# Gibbs–Bogoliubov bounds on an alchemical free-energy difference

The free-energy difference between two potentials lies between the averages of their energy difference in the two end-state ensembles. The distance to either bound is a relative entropy, and minimising the upper bound over harmonic references gives the self-consistent harmonic reference.

## Conventions and statement

Take a classical system with $n$ Cartesian coordinates $x$ in the canonical ensemble at temperature $T$, and write $\beta=1/k_BT$. The reference state 0 and the target state 1 have the same masses and the same configuration domain. They differ in their potential energies $U_0(x)$ and $U_1(x)$. For $i=0,1$,

$$Z_i=\int e^{-\beta U_i}\,dx,\qquad A_i=-k_BT\ln\frac{Z_i}{\ell^n},\qquad p_i=\frac{e^{-\beta U_i}}{Z_i}.$$

The length $\ell$ comes from the momentum integrals. It is the same in both states and cancels from differences. Differences are target minus reference, $\Delta U=U_1-U_0$ and $\Delta A=A_1-A_0$, and $\langle\cdot\rangle_i$ is the average over $p_i$. The relative entropy, or Kullback–Leibler divergence, of two normalised densities is

$$\mathrm{KL}(p\|q)=\int p\ln\frac{p}{q}\,dx,$$

so the first argument is the density over which the average is taken.

The derivations draw on four premises.

- **P1.** $U_0$ and $U_1$ are finite at every point, and $Z_0$ and $Z_1$ are finite.
- **P2.** $\langle|\Delta U|\rangle_0$ and $\langle|\Delta U|\rangle_1$ are finite.
- **P3.** $\langle\Delta U^2\rangle_0$ and $\langle\Delta U^2\rangle_1$ are finite. This implies P2.
- **P4.** For the harmonic reference, the domain is all of $\mathbb R^n$ and the target $U\equiv U_1$ is twice continuously differentiable. The magnitudes of $U$ and of its first and second derivatives are bounded by a polynomial.

**The bounds** are

$$\langle\Delta U\rangle_1\le\Delta A\le\langle\Delta U\rangle_0.\tag{1}$$

**The gaps** are

$$\begin{aligned}G_0&\equiv\langle\Delta U\rangle_0-\Delta A=k_BT\,\mathrm{KL}(p_0\|p_1),\\ G_1&\equiv\Delta A-\langle\Delta U\rangle_1=k_BT\,\mathrm{KL}(p_1\|p_0).\end{aligned}\tag{2}$$

Adding $A_0$ to (1) brackets the target free energy, $A_-\le A_1\le A_+$, with

$$A_+=A_0+\langle U-U_0\rangle_0,\qquad A_-=A_0+\langle U-U_0\rangle_1.$$

**The harmonic reference** has a centre $c$ and a symmetric positive-definite stiffness matrix $K$:

$$U_0=\tfrac12u^{\mathsf T}Ku,\qquad u=x-c.$$

Its density $p_0$ is a Gaussian with mean $c$ and covariance $C=k_BT\,K^{-1}$. A reference of this family that minimises $A_+$ satisfies

$$\langle\nabla U\rangle_0=0,\qquad K=H\equiv\langle\nabla\nabla U\rangle_0.\tag{3}$$

In one dimension the second condition reads $\kappa=\langle U''\rangle_0$, with $\kappa$ the spring constant. The conditions are self-consistent, because the averages depend on the $c$ and $K$ being sought.

## Route 1: compare the two densities

This route works with the two end states and an elementary inequality for the logarithm.

### Step 1. The logarithm of the density ratio

By P1 both densities are positive everywhere. Their ratio is $p_0/p_1=(Z_1/Z_0)\,e^{\beta\Delta U}$, and $Z_1/Z_0=e^{-\beta\Delta A}$ by the definition of $A_i$. At every configuration, therefore,

$$\ln\frac{p_0(x)}{p_1(x)}=\beta\,[\Delta U(x)-\Delta A].\tag{4}$$

### Step 2. Average in each end state

Multiply (4) by $p_0$ and integrate. The constant $\Delta A$ is its own average, and the average of $\Delta U$ exists by P2, so

$$\mathrm{KL}(p_0\|p_1)=\beta\,[\langle\Delta U\rangle_0-\Delta A].$$

Next reverse the sign of (4), multiply by $p_1$ and integrate:

$$\mathrm{KL}(p_1\|p_0)=\beta\,[\Delta A-\langle\Delta U\rangle_1].$$

These are the two identities (2). Their signs remain to be fixed.

### Step 3. A relative entropy is not negative

For $t>0$ the function $t-1-\ln t$ has derivative $1-1/t$, which is negative below $t=1$ and positive above it. Its minimum is the value zero at $t=1$. Hence $\ln t\le t-1$, with equality at $t=1$ and nowhere else. Put $t=q/p$ for two positive normalised densities:

$$-\mathrm{KL}(p\|q)=\int p\ln\frac qp\,dx\le\int p\left(\frac qp-1\right)dx=1-1=0.$$

Applied to both orderings of $p_0$ and $p_1$, this gives $G_0\ge0$ and $G_1\ge0$, which is (1). Equality requires $p_0=p_1$ almost everywhere, and by (4) that means a constant $\Delta U$. The two gaps thus vanish together or are both positive.

### Step 4. Vary the Gaussian density

The first identity of (2) can be written

$$A_+=A_1+k_BT\,\mathrm{KL}(p_0\|p_1).$$

The target free energy $A_1$ does not depend on the reference. Minimising $A_+$ over a family of references therefore selects the member with the smallest $\mathrm{KL}(p_0\|p_1)$, and it needs no knowledge of $A_1$.

For the harmonic family, the Gaussian integral gives $A_0$, and equipartition gives $\langle U_0\rangle_0=nk_BT/2$. Thus

$$A_+=\langle U\rangle_0-\frac{nk_BT}{2}-\frac{k_BT}{2}\ln\det\frac{2\pi C}{\ell^2}.\tag{5}$$

The Fourier transform of $p_0$, with wave vector $\xi$, is $\exp(-i\xi\cdot c-\tfrac12\xi^{\mathsf T}C\xi)$. Vary $c$ and the symmetric matrix $C$ in this expression and transform back, which replaces $i\xi_j$ by $\partial_j$:

$$\delta p_0=-\delta c\cdot\nabla p_0+\tfrac12\sum_{jk}\delta C_{jk}\,\partial_j\partial_kp_0.$$

Multiply by $U$ and integrate by parts, once in the first term and twice in the second. The boundary terms vanish by P4, leaving

$$\delta\langle U\rangle_0=\delta c\cdot\langle\nabla U\rangle_0+\tfrac12\operatorname{tr}(\delta C\,H).$$

Jacobi's formula gives $\delta\ln\det C=\operatorname{tr}(C^{-1}\delta C)$. With $k_BT\,C^{-1}=K$, the variation of (5) is

$$\delta A_+=\delta c\cdot\langle\nabla U\rangle_0+\tfrac12\operatorname{tr}\,[\delta C\,(H-K)].\tag{6}$$

At a minimum this vanishes for every $\delta c$ and every symmetric $\delta C$. Since $H-K$ is symmetric, (3) follows.

## Route 2: follow the free energy along a coupling path

This route differentiates the free energy with respect to a coupling parameter. The signs come from the fact that a variance is not negative, and no result of Route 1 is used.

### Step 1. The path and its response formula

Join the end states linearly,

$$U_\lambda=U_0+\lambda\,\Delta U,\qquad0\le\lambda\le1,$$

and define $Z_\lambda$, $A(\lambda)$, $p_\lambda$ and $\langle\cdot\rangle_\lambda$ as for the end states. At each configuration $U_\lambda$ lies between $U_0$ and $U_1$, so

$$e^{-\beta U_\lambda}\le e^{-\beta U_0}+e^{-\beta U_1}.$$

By P1 and P3 the right-hand side is integrable, also after multiplication by $|\Delta U|$ or $\Delta U^2$. Dominated convergence then allows two derivatives of $Z_\lambda$ under the integral sign on the whole closed interval. The first derivative gives

$$A'(\lambda)=\langle\Delta U\rangle_\lambda,\qquad\partial_\lambda\ln p_\lambda=-\beta\,[\Delta U-\langle\Delta U\rangle_\lambda].\tag{7}$$

The same differentiation applies to any parameter $\theta$ of a potential $V$, provided it may be taken under the integral. For an observable $f$ averaged in the ensemble of $V$ it gives the response formula

$$\partial_\theta\langle f\rangle=\langle\partial_\theta f\rangle-\beta\operatorname{Cov}(\partial_\theta V,f),\tag{8}$$

where $\operatorname{Cov}(f,h)=\langle fh\rangle-\langle f\rangle\langle h\rangle$.

### Step 2. The free energy is concave

Take $\theta=\lambda$, $V=U_\lambda$ and $f=\Delta U$ in (8). Since $\Delta U$ does not depend on $\lambda$,

$$A''(\lambda)=-\beta\,v(\lambda),\qquad v(\lambda)=\langle\Delta U^2\rangle_\lambda-\langle\Delta U\rangle_\lambda^2\ge0.\tag{9}$$

The slope $\langle\Delta U\rangle_\lambda$ therefore does not increase along the path. Integrating it gives the thermodynamic-integration formula

$$\Delta A=\int_0^1\langle\Delta U\rangle_\lambda\,d\lambda.$$

The mean of a non-increasing function over an interval lies between its final and initial values. These values are $\langle\Delta U\rangle_1$ and $\langle\Delta U\rangle_0$, which proves (1).

### Step 3. The gaps as integrated fluctuations

From (9),

$$\langle\Delta U\rangle_0-\langle\Delta U\rangle_\lambda=\beta\int_0^\lambda v(\mu)\,d\mu,\qquad\langle\Delta U\rangle_\lambda-\langle\Delta U\rangle_1=\beta\int_\lambda^1v(\mu)\,d\mu.$$

Integrate both equations over $\lambda$ from 0 to 1 and exchange the order of integration. A given $\mu$ contributes over a $\lambda$-interval of length $1-\mu$ in the first and of length $\mu$ in the second. Hence

$$G_0=\beta\int_0^1(1-\lambda)\,v(\lambda)\,d\lambda,\qquad G_1=\beta\int_0^1\lambda\,v(\lambda)\,d\lambda.\tag{10}$$

Each gap weights the fluctuations near its own end state most heavily. The width of the bracket, $G_0+G_1$, is $\beta$ times the mean variance along the path. The midpoint of the bracket exceeds $\Delta A$ by $(G_0-G_1)/2$, which is zero if $v$ is symmetric about $\lambda=1/2$.

### Step 4. Identify the gaps with relative entropies

For a fixed end state $j$, define $D_j(\lambda)=\mathrm{KL}(p_j\|p_\lambda)$. The path enters through $-\ln p_\lambda$, so (7) gives

$$D_j'(\lambda)=-\langle\partial_\lambda\ln p_\lambda\rangle_j=\beta\,[\langle\Delta U\rangle_j-\langle\Delta U\rangle_\lambda].$$

Integration over the path yields

$$D_j(1)-D_j(0)=\beta\,[\langle\Delta U\rangle_j-\Delta A].$$

For $j=0$ the starting value $D_0(0)$ is zero, so $\mathrm{KL}(p_0\|p_1)=\beta G_0$. For $j=1$ the final value $D_1(1)$ is zero, so $\mathrm{KL}(p_1\|p_0)=\beta G_1$. This proves (2).

### Step 5. Vary the reference potential

Let $\theta$ be a parameter of $U_0$, with the target held fixed. Then $\partial_\theta A_0=\langle\partial_\theta U_0\rangle_0$ and $\partial_\theta\Delta U=-\partial_\theta U_0$. When (8) is applied to $A_+=A_0+\langle\Delta U\rangle_0$, these two contributions cancel:

$$\partial_\theta A_+=-\beta\operatorname{Cov}_0(\partial_\theta U_0,\Delta U).\tag{11}$$

The bound is stationary when the residual $\Delta U$ is uncorrelated with every change that the family allows in $U_0$. For the harmonic family these changes are

$$\delta U_0=-\delta c^{\mathsf T}Ku+\tfrac12u^{\mathsf T}\delta K\,u.$$

The Gaussian obeys $u\,p_0=-C\,\nabla p_0$. Under P4, one integration by parts gives the first of the following identities, and a second gives the other:

$$\langle u\,\Delta U\rangle_0=C\,\langle\nabla\Delta U\rangle_0,\qquad\operatorname{Cov}_0(uu^{\mathsf T},\Delta U)=C\,\langle\nabla\nabla\Delta U\rangle_0\,C.$$

Here $\langle\nabla\Delta U\rangle_0=\langle\nabla U\rangle_0$, because $\langle u\rangle_0=0$, and $\langle\nabla\nabla\Delta U\rangle_0=H-K$. Insert these in (11) and use $\beta KC=1$:

$$\delta A_+=\delta c\cdot\langle\nabla U\rangle_0-\frac\beta2\operatorname{tr}\,[\delta K\,C\,(H-K)\,C].\tag{12}$$

Since $C$ is invertible, stationarity gives (3) again. Equations (6) and (12) agree term by term, because $\delta C=-\beta\,C\,\delta K\,C$.

## What each route assumes

Both routes assume classical canonical equilibrium at one temperature, with common masses and a common domain. Both concern ensemble averages. Neither requires $\Delta U$ to be small or to have a Gaussian distribution.

| | Route 1 | Route 2 |
|---|---|---|
| Premises for (1) and (2) | P1, P2 | P1, P3 |
| Ensembles used | the two end states | all states on the linear path |
| Source of the sign | $\ln t\le t-1$ and normalisation | $v(\lambda)\ge0$ |
| Further premise for (3) | P4 | P4 |
| Object varied | the density $p_0$ | the potential $U_0$ |
| Meaning of the optimum | least $\mathrm{KL}(p_0\Vert p_1)$ | residual uncorrelated with $u$ and $uu^{\mathsf T}$ |

**Moments.** Route 1 uses first moments of $\Delta U$. Route 2, as given here, uses second moments, and in return it supplies (10), which shows where along the path the gaps arise.

**Linearity of the path.** For a general path, (8) gives $A''=\langle\partial_\lambda^2U_\lambda\rangle_\lambda-\beta\operatorname{Var}_\lambda(\partial_\lambda U_\lambda)$. The first term can have either sign, so the concavity argument rests on the linear path, where that term vanishes. The conclusions (1) and (2) refer to the end states and hold whichever path is later simulated.

**Finite potentials.** Drop P1 by letting $U_1=U_0$ inside a region $\Omega$ and $U_1=+\infty$ outside it. Let $P$, with $0<P<1$, be the probability of $\Omega$ under $p_0$. Then $\Delta A=-k_BT\ln P$, $\langle\Delta U\rangle_1=0$, and the upper bound is infinite. Equation (4) still holds on $\Omega$, so Route 1 still gives the lower gap, with $\mathrm{KL}(p_1\|p_0)=-\ln P$. In Route 2, $p_\lambda=p_1$ for every $\lambda>0$. The slope is zero there, and the whole of $\Delta A$ is a jump at $\lambda=0$ that the integral of the slope misses.

**Stationarity.** Both routes obtain (3) as a necessary condition. Every trial reference gives a valid bound, but showing that a solution of (3) gives the lowest one takes a separate argument.

## Worked model: a soft mode at 1300 K

Consider a model of a gate oxide during an anneal at 1300 K. It consists of independent, identical sites, each with one soft displacement $x$ in the double well

$$U(x)=-\tfrac12ax^2+\tfrac14bx^4.$$

The assumed parameters are $a$ = 2 eV/Å² and $b$ = 20 eV/Å⁴, and all results below belong to this model. Energies are per site. The minima lie at $\pm\sqrt{a/b}$, a distance of 0.316 Å from the origin. The barrier $a^2/4b$ is 50.0 meV, and $k_BT$ is 112.0 meV. The curvature at the origin is $-a$, so the second-order expansion there has no finite partition function and cannot serve as a reference.

### The best upper bound

With variance $s=k_BT/\kappa$, equation (5) becomes

$$A_+=-\frac a2(c^2+s)+\frac b4(c^4+6c^2s+3s^2)-\frac{k_BT}{2}\left[1+\ln\frac{2\pi s}{\ell^2}\right],$$

and the conditions (3) are

$$c\,(-a+bc^2+3bs)=0,\qquad\kappa=-a+3b\,(c^2+s).$$

A solution with $c\ne0$ needs $bc^2=a-3bs$. The second condition then becomes $6bs^2-2as+k_BT=0$, which has no real root when $a^2<6bk_BT$. The model satisfies this inequality, so $c=0$ and $\kappa^2+a\kappa-3bk_BT=0$. The positive root is

$$\kappa_*=\tfrac12\left(\sqrt{a^2+12bk_BT}-a\right).$$

The function $A_+$ grows without limit as $s\to0$, $s\to\infty$ or $|c|\to\infty$. Its single stationary point is therefore the global minimum. Here $\kappa_*$ = 1.78 eV/Å², and the root-mean-square displacement in the reference is 0.251 Å.

### The bracket

Introduce $y=x\sqrt{\kappa_*/k_BT}$ and the two pure numbers $\alpha=a/\kappa_*$ = 1.12 and $g=bk_BT/\kappa_*^2$ = 0.708. Self-consistency reads $3g=1+\alpha$. The target is described by two integrals over the real line,

$$z=\int e^{\alpha y^2/2-gy^4/4}\,dy,\qquad m=\langle y^2\rangle_1.$$

Quadrature gives $z$ = 5.15 and $m$ = 1.45. Measure free energies from $A_*$, the free energy of the reference with spring constant $\kappa_*$. Then $A_1-A_*=-k_BT\ln(z/\sqrt{2\pi})$, which is -80.6 meV.

Integration by parts gives $\langle xU'\rangle_1=k_BT$, that is, $g\langle y^4\rangle_1=1+\alpha m$. Hence $\beta\langle U\rangle_1=(1-\alpha m)/4$. For a centred reference with $\kappa=r\kappa_*$, the bounds are

$$\beta(A_+-A_*)=\frac{\ln r}{2}-\frac12-\frac{\alpha}{2r}+\frac{3g}{4r^2},$$

$$\beta(A_--A_*)=\frac{\ln r}{2}+\frac{1-\alpha m}{4}-\frac{rm}{2}.$$

The lower bound is concave in $r$ and largest at $r=1/m$, where $\kappa=k_BT/\langle x^2\rangle_1$. The best lower bound thus matches the variance of the target, whereas the best upper bound matches the averaged curvature. The table compares these two references with a centred one that has the curvature $2a$ of the well bottoms. Energies are in meV.

| Reference | $\kappa$ (eV/Å²) | $A_--A_*$ | $A_+-A_*$ | $G_1$ | $G_0$ |
|---|---|---|---|---|---|
| Self-consistent | 1.78 | -98.6 | -59.5 | 18.1 | 21.1 |
| Variance-matched | 1.23 | -94.3 | -43.2 | 13.7 | 37.3 |
| Well curvature | 4 | -154.5 | -26.9 | 73.9 | 53.7 |

Every row brackets the same $A_1$, so bounds from different rows can be combined. The tightest pair places $A_1-A_*$ between -94.3 and -59.5 meV.

How closely can a centred harmonic reference bracket the target? The figure shows both bounds, measured from $A_*$, against the spring constant $\kappa$ up to the well curvature $2a$, for the same double well at 1300 K. The upper bound is lowest at the self-consistent value of 1.78 eV/Å² and the lower bound is highest at the variance-matched value of 1.23 eV/Å², but neither reaches the exact $A_1-A_*$ of -80.6 meV, because no Gaussian equals the target density.

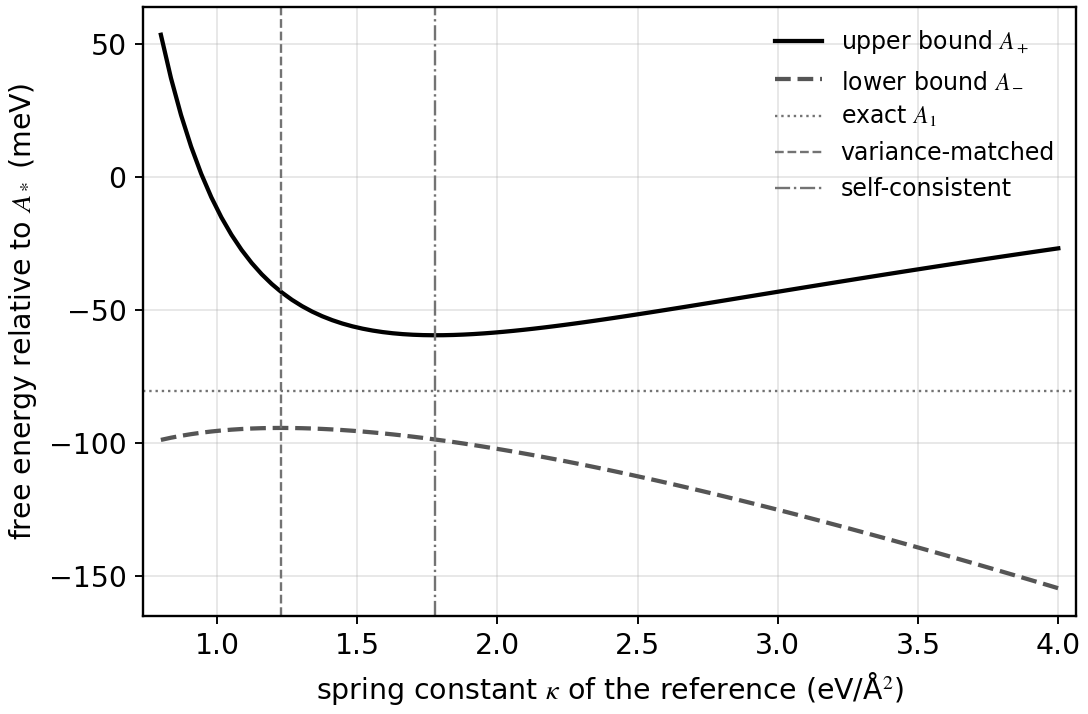

### Fluctuations at the self-consistent reference

At $r=1$ the residual is $\beta\Delta U=\tfrac g4(y^4-6y^2)$. The Gaussian moments give

$$\langle\Delta U\rangle_0=-\tfrac34g\,k_BT,\qquad v(0)=\tfrac32g^2(k_BT)^2.$$

Replacing $v(\lambda)$ by $v(0)$ in (10) gives the second-order estimate $-\tfrac34g(1+g)\,k_BT$ for $\Delta A$, which is -101.6 meV. This lies below the lower bound of -98.6 meV, so the bracket is enough to reject it.

The residual takes its least value, $-\tfrac94g\,k_BT$ = -178.5 meV, at $y^2=3$. That value is below $\Delta A$, so the mean of a finite sample from $p_0$ can fall on the wrong side of (1). For $M$ independent configurations the standard error of the estimated upper bound is $\sqrt{v(0)/M}$. With $M$ = 1000 it is 3.1 meV, which is smaller than the gap $G_0$ of 21.1 meV. Further sampling reduces the standard error and leaves the gap unchanged, since by (2) the gap is fixed by the two densities.